# Appendix: The Jackiw–Rebbi zero mode and a magnetic domain wall on Bi₂Te₃

## Conventions

Noninteracting electrons of charge $-e$, with $e>0$, are described at zero temperature by the Dirac Hamiltonian

$$H=v\,\sigma_x p+m(x)\,\sigma_z,\qquad p=-i\hbar\,\frac{d}{dx},\tag{1}$$

on the whole line. The velocity $v$ is positive, and the Pauli matrices have their standard form, with $\sigma_z$ diagonal and $\sigma_x\sigma_y=i\sigma_z$. One two-component field is called one species.

The mass $m(x)$ is an energy and is treated as a fixed background. It is real and smooth, and it tends to nonzero limits $m_L$ as $x\to-\infty$ and $m_R$ as $x\to+\infty$. Its derivative and its deviation from these limits decay exponentially. The signs of the limits define the integer

$$\tau=\tfrac12\left(\operatorname{sgn}m_R-\operatorname{sgn}m_L\right).\tag{2}$$

A profile with $\tau=1$ is a kink, and one with $\tau=-1$ is an antikink.

## Problem 1. Symmetry of the spectrum

Show that the spectrum of $H$ is symmetric about $E=0$. Write $H$ in the eigenbasis of $\sigma_y$ and locate its continuous spectrum.

**Solution.** Let $K$ denote complex conjugation, and define charge conjugation by $C=\sigma_xK$. The operation $K$ reverses the sign of $p$ and leaves $\sigma_x$ and $\sigma_z$ unchanged, while conjugation with $\sigma_x$ reverses the sign of $\sigma_z$. In addition, $\sigma_y$ anticommutes with both matrices in (1). Hence

$$CHC^{-1}=-H,\qquad \sigma_yH\sigma_y=-H.\tag{3}$$

If $\psi$ has energy $E$, then $C\psi$ has energy $-E$, and the two states have the same density $|\psi(x)|^2=\psi^\dagger\psi$ at every point.

The eigenspinors of $\sigma_y$ with eigenvalues $\pm1$ are

$$\chi_\pm=\frac1{\sqrt2}\begin{pmatrix}1\\ \pm i\end{pmatrix},\qquad \sigma_x\chi_\pm=\pm i\chi_\mp,\qquad \sigma_z\chi_\pm=\chi_\mp .$$

For $\psi=u_+\chi_++u_-\chi_-$ the equation $H\psi=E\psi$ therefore becomes

$$Au_+=Eu_-,\qquad A^\dagger u_-=Eu_+,\tag{4}$$

where $A=\hbar v\,d/dx+m$ and $A^\dagger=-\hbar v\,d/dx+m$. In this basis $H$ is off-diagonal, and $H^2$ is diagonal with the entries

$$A^\dagger A=-\hbar^2v^2\frac{d^2}{dx^2}+m^2-\hbar v\,m',\qquad AA^\dagger=-\hbar^2v^2\frac{d^2}{dx^2}+m^2+\hbar v\,m'.\tag{5}$$

Both are nonnegative Schrödinger operators whose potentials tend to $m_L^2$ and $m_R^2$. By Weyl's theorem on the essential spectrum, their continua begin at the smaller of these two values. The continuum of $H$ is thus $|E|\ge\min(|m_L|,|m_R|)$, and any level inside this gap is isolated.

If $u$ is a normalised eigenfunction of $A^\dagger A$ with eigenvalue $\varepsilon^2$, where $\varepsilon>0$, then $Au/\varepsilon$ is a normalised eigenfunction of $AA^\dagger$ with the same eigenvalue. The operator $A^\dagger/\varepsilon$ inverts this map, so the two operators share their nonzero eigenvalues. By (4), the spinors $[u\chi_+\pm(Au/\varepsilon)\chi_-]/\sqrt2$ have the energies $\pm\varepsilon$.

## Problem 2. The zero mode

Find all normalisable solutions of $H\psi=0$.

**Solution.** At $E=0$ the two equations (4) decouple into $Au_+=0$ and $A^\dagger u_-=0$. Each is of first order, so the general solution is

$$\psi=c_+e^{-S(x)}\chi_++c_-e^{S(x)}\chi_-,\qquad S(x)=\frac1{\hbar v}\int_0^x m(x')\,dx'.$$

The spinors $\chi_\pm$ are orthogonal, which gives $|\psi|^2=|c_+|^2e^{-2S}+|c_-|^2e^{2S}$. The two terms must therefore be integrable separately. Up to bounded terms, $S$ equals $m_Rx/\hbar v$ on the far right and $m_Lx/\hbar v$ on the far left, and three cases follow.

- For $m_L<0<m_R$, $S\to+\infty$ at both ends. Then $e^{-S}$ is square integrable, and $c_-$ must vanish.
- For $m_R<0<m_L$, $S\to-\infty$ at both ends. Then $e^{S}$ is square integrable, and $c_+$ must vanish.
- For limits of equal sign, each exponential diverges at one end, and both coefficients must vanish.

For $\tau=\pm1$ there is thus exactly one normalisable state of zero energy, the Jackiw–Rebbi zero mode

$$\psi_0(x)=\mathcal N\exp\!\left[-\frac{\tau}{\hbar v}\int_0^x m(x')\,dx'\right]\chi_\tau,\qquad \sigma_y\psi_0=\tau\psi_0,\tag{6}$$

with a normalisation constant $\mathcal N$. For $\tau=0$ there is none. The count is fixed by the signs at infinity: a mass that changes sign twice has no zero mode, and one that changes sign three times has one. The amplitude (6) decays over the length $\hbar v/|m_L|$ on the left and $\hbar v/|m_R|$ on the right.

## Problem 3. A solvable kink

For $m(x)=m_0\tanh(x/w)$ with $m_0>0$ and $w>0$, normalise the zero mode, find its root-mean-square width, and find all levels in the gap.

**Solution.** Introduce the decay length $\xi$, the dimensionless wall width $\nu$ and the coordinate $\zeta$ by

$$\xi=\frac{\hbar v}{m_0},\qquad \nu=\frac w\xi,\qquad \zeta=\frac xw .$$

Then $S=\nu\ln\cosh\zeta$, and the density of the zero mode is proportional to $\cosh^{-2\nu}\zeta$. The substitution $t=(1+\tanh\zeta)/2$ turns the generating function of its moments into Euler's beta integral:

$$J(q)=\int_{-\infty}^{\infty}\frac{e^{q\zeta}\,d\zeta}{\cosh^{2\nu}\zeta}=2^{2\nu-1}\,\frac{\Gamma(\nu+q/2)\,\Gamma(\nu-q/2)}{\Gamma(2\nu)},\qquad |q|<2\nu .$$

The norm follows from $J(0)$. The mean of $\zeta$ vanishes, and its variance is the second derivative of $\ln J$ at $q=0$. Therefore

$$\psi_0=\frac{\chi_+}{\sqrt{wJ(0)}\,\cosh^{\nu}(x/w)},\qquad x_{\rm rms}^2=\frac{w^2}{2}\,\frac{d^2\ln\Gamma(\nu)}{d\nu^2}.\tag{7}$$

For the other levels write $A=(\hbar v/w)B_\nu$, with $B_\lambda=d/d\zeta+\lambda\tanh\zeta$. Multiplying out gives

$$B_\lambda^\dagger B_\lambda=-\frac{d^2}{d\zeta^2}+\lambda^2-\frac{\lambda(\lambda+1)}{\cosh^2\zeta},\qquad B_\lambda B_\lambda^\dagger=B_{\lambda-1}^\dagger B_{\lambda-1}+\lambda^2-(\lambda-1)^2 .$$

For $\lambda>0$, Problems 1 and 2 show that the levels of $B_\lambda^\dagger B_\lambda$ consist of zero and the levels of $B_\lambda B_\lambda^\dagger$. By the second identity, the latter are the levels of $B_{\lambda-1}^\dagger B_{\lambda-1}$ shifted by $\lambda^2-(\lambda-1)^2$. After $n$ such steps, the zero mode of $B_{\nu-n}$ supplies the eigenvalue $\nu^2-(\nu-n)^2$ of $B_\nu^\dagger B_\nu$, provided $\nu-n>0$.

The iteration ends when $\lambda=\nu-n$ reaches the interval $-1<\lambda\le0$. There the term $-\lambda(\lambda+1)/\cosh^2\zeta$ is nonnegative and binds no state. The levels in the gap are consequently $E=0$ and the pairs $\pm E_n$, with

$$E_n=m_0\sqrt{1-\left(1-\frac n\nu\right)^2},\qquad n=1,2,\dots,\quad n<\nu.\tag{8}$$

For $w\le\xi$ the zero mode is the sole level in the gap. A wider wall binds further pairs, while the zero mode stays at $E=0$.

## Problem 4. The half charge

Let all states of negative energy be filled and all states of positive energy be empty. Find the charge of a kink or antikink for both occupations of the zero mode.

**Solution.** The number density is defined with the symmetric ordering $\tfrac12[\Psi^\dagger,\Psi]$ of the electron field $\Psi$. This subtracts half the density of all states from the density of the occupied ones:

$$\rho(x)=\frac12\sum_{\rm occupied}|\psi_E(x)|^2-\frac12\sum_{\rm empty}|\psi_E(x)|^2,\qquad Q=-e\int\rho\,dx.\tag{9}$$

The sums include integrals over the continuum. They are regulated by a smooth factor, even in $E$, which is sent to 1 at fixed $x$.

By (3), $C$ maps the occupied states of negative energy onto the empty states of positive energy and preserves their densities. These contributions to (9) cancel at every point. For a uniform mass nothing remains, so $Q$ is measured from the uniform ground state. For $\tau=\pm1$ the zero mode remains, since it has no partner:

$$\rho(x)=\mp\tfrac12|\psi_0(x)|^2,\qquad Q=\pm\frac e2.\tag{10}$$

The upper signs hold for the empty zero mode and the lower signs for the filled one. The two charges differ by $e$, the magnitude of the charge of the added electron.

The result holds per species. For $N_s$ independent species with $N_f$ of their zero modes filled, the charges add to $Q=e(N_s/2-N_f)$. Two species thus give the integer charges $e$, $0$ and $-e$.

## Problem 5. Broken charge conjugation

Add a constant term to the Hamiltonian, $H_\mu=H+\mu\sigma_y$, with $\mu$ real and nonzero. Find the charge when the negative-energy states of $H_\mu$ are filled, and recover (10) as $\mu\to0$.

**Solution.** Charge conjugation now gives $CH_\mu C^{-1}=-H_{-\mu}$, so it no longer pairs the states of one Hamiltonian. The state (6) remains an eigenstate, with energy $\tau\mu$. Since $\sigma_y$ anticommutes with $H$, we have $H_\mu^2=H^2+\mu^2$. In this solution lengths are measured so that $\hbar v=1$.

With tr denoting the spinor trace, definition (9) reads

$$\rho(x)=-\tfrac12\operatorname{tr}\,\langle x|(H+\mu\sigma_y)(H^2+\mu^2)^{-1/2}|x\rangle .$$

The term containing $H$ in the numerator is off-diagonal in the basis $\chi_\pm$ and has zero trace. In the other term we use $X^{-1/2}=(2/\pi)\int_0^\infty d\omega\,(X+\omega^2)^{-1}$, valid for a positive operator $X$. This gives

$$\rho(x)=-\frac\mu\pi\int_0^\infty d\omega\,\left[G_+(x)-G_-(x)\right],\qquad z^2=\mu^2+\omega^2,\tag{11}$$

where $G_+$ and $G_-$ are the Green functions of $A^\dagger A+z^2$ and $AA^\dagger+z^2$ at coinciding points.

Let $u_1$ and $u_2$ solve $(A^\dagger A+z^2)u=0$ and decay on the left and on the right, respectively. Then $G_+=u_1u_2/W$, with the constant Wronskian $W=u_1'u_2-u_1u_2'$. The functions $r_j=Au_j$ solve $(AA^\dagger+z^2)r=0$ and decay at the same ends. The two sets obey

$$u_j'=r_j-mu_j,\qquad r_j'=mr_j+z^2u_j .$$

It follows that $r_1'r_2-r_1r_2'=-z^2W$, and hence $G_-=-r_1r_2/(z^2W)$. The same equations give

$$(u_1r_2+r_1u_2)'=2(z^2u_1u_2+r_1r_2),\qquad u_1r_2+r_1u_2=(u_1u_2)'+2mu_1u_2 .$$

The difference of the Green functions is therefore a total derivative:

$$G_+-G_-=\frac1{2z^2}\,\frac d{dx}\left(G_+'+2mG_+\right).$$

Far from the wall, $G_+$ tends to the value $1/(2\sqrt{m^2+z^2})$ of a uniform mass, and $G_+'$ tends to zero. Integration over $x$ yields

$$\int(G_+-G_-)\,dx=\frac1{2z^2}\left[\frac{m_R}{\sqrt{m_R^2+z^2}}-\frac{m_L}{\sqrt{m_L^2+z^2}}\right].\tag{12}$$

The remaining integral in (11) has, for constant $m$, the form

$$\int_0^\infty\frac{\mu m\,d\omega}{z^2\sqrt{m^2+z^2}}=\left[\arctan\frac{m\omega}{\mu\sqrt{m^2+z^2}}\right]_{\omega=0}^{\infty}=\arctan\frac m\mu ,$$

with the arctangent taken between $-\pi/2$ and $\pi/2$. The charge is thus

$$Q(\mu)=\frac e{2\pi}\left[\arctan\frac{m_R}\mu-\arctan\frac{m_L}\mu\right].\tag{13}$$

It depends on the limits of the mass and not on the profile between them. As $\mu\to0^\pm$ it tends to $\pm\tau e/2$. For a kink, $\mu>0$ raises the level (6) and empties it, leaving $+e/2$ in the limit, while $\mu<0$ fills it and leaves $-e/2$. Both limits agree with (10). For $\mu\ne0$ each arctangent is smaller than $\pi/2$ in magnitude, so $|Q|<e/2$.

## Problem 6. From the zero mode to a chiral channel

A surface in the $xy$ plane carries one Dirac cone, coupled to an exchange field $(0,M_y(x),m(x))$ measured in energy units:

$$H_s=v\,(p_ys_x-p_xs_y)+M_y(x)\,s_y+m(x)\,s_z.\tag{14}$$

Here $s_x,s_y,s_z$ are the Pauli matrices of the spin. The field describes a Bloch wall along $y$, with no component along the wall normal $x$, and $m(x)$ has $\tau=\pm1$. Find the spectrum and the current added when the Fermi energy is moved away from zero.

**Solution.** The matrices $\sigma_x=-s_y$, $\sigma_y=s_x$ and $\sigma_z=s_z$ obey the Pauli algebra, and a spin rotation about $z$ brings them to standard form. In terms of them,

$$H_s=\sigma_x(vp_x-M_y)+vp_y\sigma_y+m\sigma_z .$$

The momentum $p_y=\hbar k$ is conserved. The substitution

$$\psi(x,y)=\exp\!\left[iky+\frac i{\hbar v}\int_0^xM_y\,dx'\right]\tilde\psi(x)$$

removes $M_y$ without changing the density or the spin. The function $\tilde\psi$ is then governed by $H_\mu$ of Problem 5, with $\mu=\hbar vk$.

The zero mode becomes a branch with

$$E(k)=\tau\hbar vk.\tag{15}$$

Its group velocity along $y$ is $\tau v$ at every $k$, and its spin is $s_x=\tau$. Its transverse density is $|\psi_0(x)|^2$, independent of $k$. Reversing both domains reverses the velocity and the spin.

For each positive energy $\varepsilon$ of $H$, the operator $H_\mu$ acts on the pair $u\chi_+$, $(Au/\varepsilon)\chi_-$ as the matrix

$$\begin{pmatrix}\mu&\varepsilon\\ \varepsilon&-\mu\end{pmatrix},\qquad\text{with eigenvalues}\quad\pm\sqrt{\varepsilon^2+\hbar^2v^2k^2}.$$

Let $\Delta$ be the smallest positive energy in the spectrum of $H$. The window $|E|<\Delta$ then contains the branch (15) and no other state. For the kink of Problem 3, $\Delta=m_0$ if $\nu\le1$, and $\Delta=E_1$ if $\nu>1$.

On an infinitely long wall $k$ is continuous, and there are $dk/2\pi$ states per unit length in an interval $dk$. Moving the Fermi energy from zero to $E_F$, with $|E_F|<\Delta$, changes the number of electrons per unit length and the current along $y$ by

$$\delta n=\frac{E_F}{hv},\qquad \delta I=-e\tau v\,\delta n=-\tau\,\frac{eE_F}h,\tag{16}$$

where $h=2\pi\hbar$. With $E_F=-eV$ this reads $\delta I=\tau(e^2/h)V$. The conductance of the channel has the magnitude $e^2/h$, independent of $v$ and of the wall profile.

## Problem 7. The charge of a wall of finite period

Take $m_R=-m_L=m_0>0$ and impose $\psi(x,y+L)=e^{2\pi i\phi}\psi(x,y)$, with $0<\phi<1$. Find the charge in one period $L$ at $E_F=0$.

**Solution.** The allowed wave numbers are $k_j=2\pi(j+\phi)/L$, with integer $j$. Each is a one-dimensional problem with $\mu=\hbar vk_j$ and contributes the charge (13). With $b=L/(2\pi\xi)$ and $\xi=\hbar v/m_0$,

$$Q_{\rm wall}=\frac e\pi\sum_j\arctan\frac b{j+\phi}=\frac e\pi\operatorname{Im}\ln\prod_j\left(1+\frac{ib}{j+\phi}\right).$$

The sum and the product are defined by a cutoff symmetric in $j$, and the logarithm is continued from $b=0$. Euler's product for the sine gives

$$\prod_j\left(1+\frac{ib}{j+\phi}\right)=\frac{\sin\pi(\phi+ib)}{\sin\pi\phi}=\cosh\pi b+i\cot\pi\phi\,\sinh\pi b .$$

The real part is positive, so the phase stays between $-\pi/2$ and $\pi/2$. Hence

$$Q_{\rm wall}=\frac e\pi\arctan\left[\cot(\pi\phi)\,\tanh\frac L{2\xi}\right].\tag{17}$$

As $\phi\to0$ the charge tends to $+e/2$, and as $\phi\to1$ it tends to $-e/2$, for every $L$. These limits describe the periodic wall with its $k=0$ state empty and filled, respectively. The channels $k$ and $-k$ then cancel in pairs, because (13) is odd in $\mu$. The half charge therefore belongs to the whole period and comes from the single channel $k=0$.

For $\phi=1/2$ all channels are paired and the charge vanishes. For $L/\xi\to\infty$, equation (17) becomes $Q_{\rm wall}=e(1/2-\phi)$.

## Problem 8. A domain wall on a Bi₂Te₃ surface

Model a magnetised Bi₂Te₃ surface by (14), with one species and the Bloch wall

$$M_y=\frac{m_0}{\cosh(x/w)},\qquad m=m_0\tanh\frac xw .$$

The assumed parameters are the velocity $v$ = 4 × 10⁵ m/s, the exchange energy $m_0$ = 20 meV, the wall widths $w$ = 5, 20 and 50 nm, and the period $L$ = 500 nm. It is also assumed that the surface gap $|E|<m_0$ lies inside the bulk gap, so that bulk states are omitted. The results are those of this model.

The compiled values for Bi₂Te₃ are the lattice constant $a$ = 4.386 Å (Luo 2012) and the band gap $E_g$ = 0.17 eV (Park 2016). Find the bound states and compare their scales with $a$ and $E_g$. Then find the current added to an infinitely long wall at $E_F$ = 5 meV and the charge of a wall of period $L$ at $E_F=0$.

**Solution.** The assumed velocity gives $\hbar v$ = 0.263 eV nm, and the decay length is $\xi$ = 13.2 nm. The mass runs from $-m_0$ to $m_0$, so $\tau=1$. By (15), each of the three walls carries one chiral branch, whose electrons move along $+y$ with speed $v$ and have their spin along $+x$.

Equations (7) and (8) give the transverse width of this branch, the number of further bound pairs and the half-width $\Delta$ of the single-channel window:

| $w$ (nm) | $\nu$ | $x_{\rm rms}$ (nm) | Pairs $\pm E_n$ | $\Delta$ (meV) |
|---|---|---|---|---|
| 5 | 0.380 | 9.99 | 0 | 20 |
| 20 | 1.52 | 13.6 | 1 | 18.8 |
| 50 | 3.80 | 19.4 | 3 | 13.5 |

The narrowest wall has $\nu<1$, so its window extends to the continuum edge $m_0$. In the two wider walls the first massive pair narrows the window.

The wall width $w$ is varied in the figure, which shows the zero mode and the positive levels (8) at $k=0$ for fixed $m_0$ = 20 meV and $\xi$ = 13.2 nm. Each level $E_n$ leaves the continuum edge at $w=n\xi$ and is drawn along that edge for narrower walls, where it is not bound. The zero mode stays at $E=0$ for every width, while the half-width $\Delta$ of the window equals $m_0$ up to $w=\xi$ and then falls with $E_1$, reaching 13.5 meV at $w$ = 50 nm.

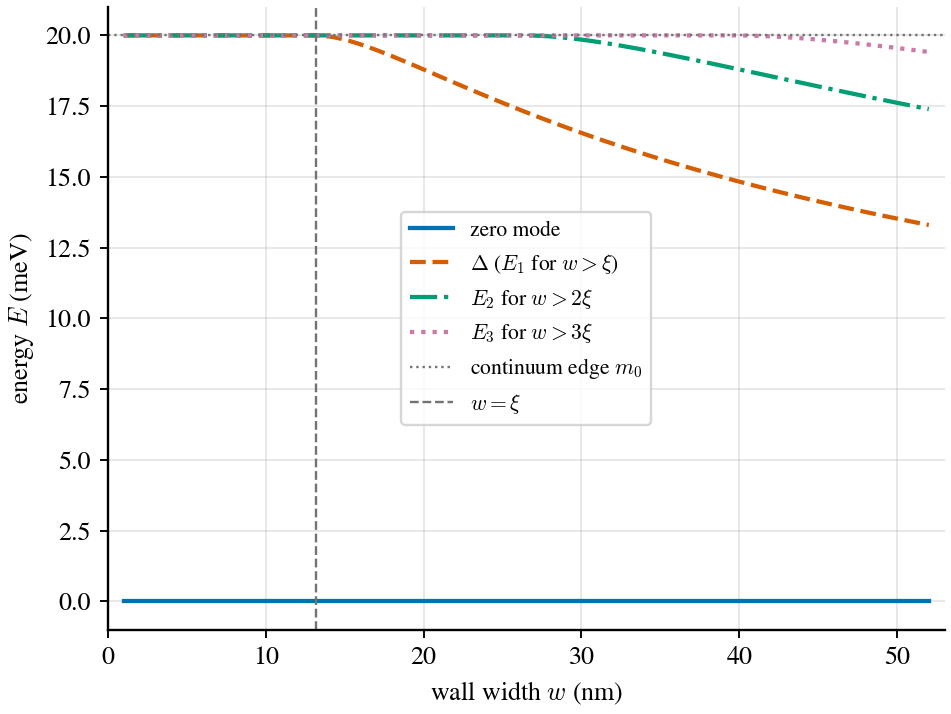

The decay length equals 30.0 lattice constants, and the smallest of the three widths $x_{\rm rms}$ equals 22.8 lattice constants. The mode thus spreads over more than ten lattice constants in each case. The surface gap $2m_0$ = 40 meV is a fraction 0.24 of the compiled bulk gap. This satisfies $2m_0<E_g$, a necessary condition for the assumed placement of the surface gap.

The Fermi energy of 5 meV lies below $\Delta$ for all three widths, so (16) applies to an infinitely long wall of each width. The added density is $\delta n$ = 3.02 × 10⁴ electrons per centimetre of wall. The added current has the magnitude 194 nA and points along $-y$, opposite to the motion of the electrons.

For a wall of the assumed period $L$, the levels of the chiral branch are spaced by $hv/L$ = 3.31 meV, and $L/2\xi$ = 19.0. At $E_F=0$ and $\phi=1/4$, equation (17) gives $Q_{\rm wall}/e$ = 0.250. With periodic boundary conditions the branch has a level at $k=0$ and $E=0$, which is the Jackiw–Rebbi mode (7). For each of the three widths, the wall then carries the charge $+e/2$ per period when this level is empty and $-e/2$ when it is filled.